# Reading a hidden wavevector from a mass ratio

We have ellipsoidal, parabolic valleys against a hard wall, with a uniform mass tensor and a potential that depends on depth alone. The electron moves in the surface, along the direction in which the valley axis tilts. The section mass holds its normal wavevector $k_n$ at zero; the confined mass lets $k_n$ follow the in-plane wavevector $k_t$. Both are measured from the valley minimum.

How far does $k_n$ follow? That isn't plotted, but we can get it from the peaks.

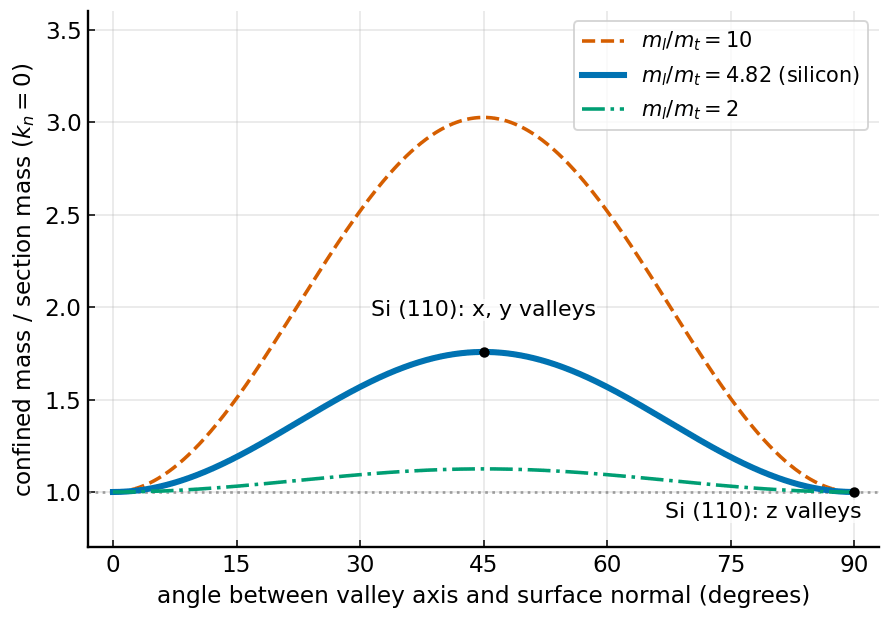

## From height to shift

Stay on the 45° line and call a curve's height there $R$. At fixed $k_t$, the energy is a parabola in $k_n$. The bound state carries no average current towards the wall, so its $k_n$ is centred on the parabola's minimum, displaced from zero by $\kappa$. Following saves a fraction $1-1/R$ of the in-plane energy, and that saving grows as $\kappa^2$. At 45° the normal and in-plane directions are equally inclined to the valley axis, so their inverse masses match, and

$$\frac{|\kappa|}{|k_t|}=\sqrt{1-\frac{1}{R}}.$$

Start with the green curve, the flattest. Its top is about an eighth above the dotted line, so $R\approx 9/8$ and the root is $1/3$. A mass correction of an eighth comes with a wavevector shift of a third.

## Now silicon

Read the height of the left black dot and put it in. You should get close to two thirds. For $k_t=0.5\ \mathrm{nm^{-1}}$, the normal wavevectors are then centred about $0.33\ \mathrm{nm^{-1}}$ from zero. The x and y valleys shift in opposite directions, yet they share one dot, because the mass depends only on the square of the coupling.

Finally, go up to the orange peak. As $R$ grows, the root approaches one: $k_n$ and $k_t$ change by equal amounts, and the electron's wavevector moves along the valley axis itself. How close does orange come?